# Self-consistent cumulant on the Holstein dimer: what moves the phase?

## The result

One electron is added to two equivalent trap sites in a model gate oxide. Each site has one vibration of energy $\omega_0$ and local coupling $g$. With $\hbar=1$,

$$H=-J(c_1^\dagger c_2+c_2^\dagger c_1)+\omega_0\sum_j b_j^\dagger b_j+g\sum_j c_j^\dagger c_j\,(b_j+b_j^\dagger).$$

The momenta are $k=0,\pi$, with $\varepsilon_0=-J$, $\varepsilon_\pi=+J$ and $\Delta=\varepsilon_\pi-\varepsilon_0=2J$. Before the electron arrives, the vibrations are in equilibrium with occupation $N$. For $t>0$ write $G_k(t)=-i\,e^{-i\varepsilon_k t}y_k(t)$ with $y_k=e^{C_k}$, and define

$$D(t)=(N+1)e^{-i\omega_0t}+Ne^{i\omega_0t},\qquad M=D(0)=2N+1.$$

Matching $G_k$ at order $g^2$ gives the second-order cumulant, $\ddot C_k=-\tfrac{g^2}{2}D\sum_q G^0_q/G^0_k$, with $C_k(0)=\dot C_k(0)=0$. The self-consistent version replaces the ratio $G^0_q/G^0_k$ by $G_q/G_k$. One integration yields

$$\dot y_k(t)=-\frac{g^2}{2}\,y_k(t)\sum_q\int_0^t e^{i(\varepsilon_k-\varepsilon_q)s}D(s)\,\frac{y_q(s)}{y_k(s)}\,ds,$$

as long as no $y_k$ vanishes. Setting $y_q/y_k=1$ under the integral restores the second-order cumulant.

## Question

Let $\delta_k$ be the self-consistent $C_k$ minus the second-order $C_k$, and let $\varphi_k$ be the leading short-time term of its imaginary part. This is the phase that self-consistency adds to $y_k$.

The baseline has assumed model parameters $J=$ 25 meV, $g=$ 50 meV and $\omega_0=$ 50 meV, with $N=0$, $k=0$ and $t=$ 4 fs. How does $\varphi_k$ respond to each of these changes, made one at a time?

1. $J$ is doubled.
2. $g$ is doubled.
3. The vibrations are heated to 600 K.
4. The electron is added at $k=\pi$.
5. $\omega_0$ is doubled, with $N=0$ kept.
6. $J$ is set to zero.

## Prediction by reasoning

Self-consistency acts through the ratio $y_\pi/y_0$, which starts at 1. The coupling must first make the two momenta differ, and then act again on that difference. Each action brings a factor $g^2M$, and the difference needs a splitting $\Delta$.

- **Change 1:** the phase grows in proportion to $J$.
- **Change 2:** it grows as $g^4$.
- **Change 3:** it grows as $M^2$, because heating raises $M$.
- **Change 4:** it reverses sign, because exchanging the momenta reverses $\Delta$.
- **Change 5:** it stays put, because at leading order $D(t)$ is replaced by $M$.
- **Change 6:** it vanishes, because the two momenta are equivalent.

## Calculation

Define $u$ by $e^u=G_0/G_\pi$. Subtracting the equations for the two momenta gives one closed equation:

$$\ddot u=g^2D(t)\sinh u,\qquad u(0)=0,\quad \dot u(0)=i\Delta.$$

Inserting $D=M-i\omega_0t+O(t^2)$ gives

$$u=i\Delta t+\frac{i g^2M\Delta}{6}t^3+\frac{g^2\omega_0\Delta}{12}t^4+O(t^5).$$

At $k=0$ the difference between the two cumulants obeys

$$\ddot\delta_0=-\frac{g^2}{2}D\left(e^{-u}-e^{-i\Delta t}\right).$$

Expanding and integrating twice,

$$\delta_0=\frac{i g^4M^2\Delta}{2\cdot5!}t^5+\frac{g^4M\Delta(3\omega_0+2M\Delta)}{6!}t^6+O(t^7).$$

Replacing $\Delta$ by $-\Delta$ gives $\delta_\pi$. With $\hbar$ restored,

$$\boxed{\varphi_0=-\varphi_\pi=\frac{g^4M^2\Delta\,t^5}{2\cdot5!\,\hbar^5}}$$

| Case | Factor | $\varphi_k$ (rad) |
|---|---|---|
| Baseline | 1 | 1.08 × 10⁻⁵ |
| 1. $J$ doubled | 2 | 2.16 × 10⁻⁵ |
| 2. $g$ doubled | $2^4$ | 1.73 × 10⁻⁴ |
| 3. Heated | 4.96 | 5.35 × 10⁻⁵ |
| 4. $k=\pi$ | $-1$ | −1.08 × 10⁻⁵ |
| 5. $\omega_0$ doubled | 1 | 1.08 × 10⁻⁵ |
| 6. $J=0$ | 0 | 0 |

**Heating as coupling.** Since $\varphi_k$ contains $g$ and $M$ only as $g^2M$, change 3 has the same effect on it as raising $g$ to 74.6 meV at $N=0$.

The equivalence of heating and stronger coupling is illustrated by plotting the leading-order $\varphi_0$ against $g$ for $N=0$ and for vibrations at 600 K, with $J=$ 25 meV, $\omega_0=$ 50 meV and $t=$ 4 fs held fixed. The horizontal line marks the phase of the heated case at $g=$ 50 meV, and the $N=0$ curve reaches the same phase at $g=$ 74.6 meV.

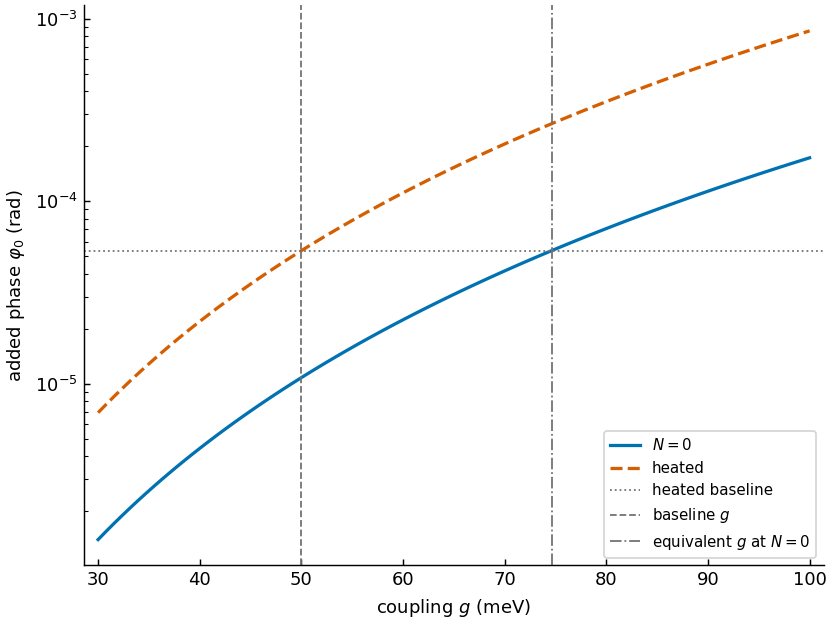

**Where $\omega_0$ appears.** The $t^6$ term is real, so it alters the modulus of $y_0$. Change 5 multiplies this term by 1.60.

**Zero hopping.** Here $u=0$ at all times, so $\delta_k=0$. At $N=0$ both methods give $C_k=(g/\omega_0)^2(e^{-i\omega_0t}-1+i\omega_0t)$. This is the displaced-oscillator solution of an isolated site, with Poisson-weighted levels $n\omega_0-g^2/\omega_0$.

## How much of the true correction is this?

Take $N=0$ and $k=0$. The in-phase vibration couples to the total charge and contributes a separate factor to $y_0$, which its second-order cumulant gives in full. The out-of-phase vibration links the states $|0;0\rangle$, $|\pi;1\rangle$, $|0;2\rangle,\dots$, labelled by electron momentum and number of quanta. The matrix element between $n-1$ and $n$ quanta is $g\sqrt{n/2}$.

Moments of $H-\varepsilon_0$ up to the fifth need at most two quanta. The logarithm of the resulting series exceeds the second-order cumulant at order $t^5$ by $i g^4\Delta t^5/5!$. Self-consistency therefore supplies the right sign and half the size of this correction.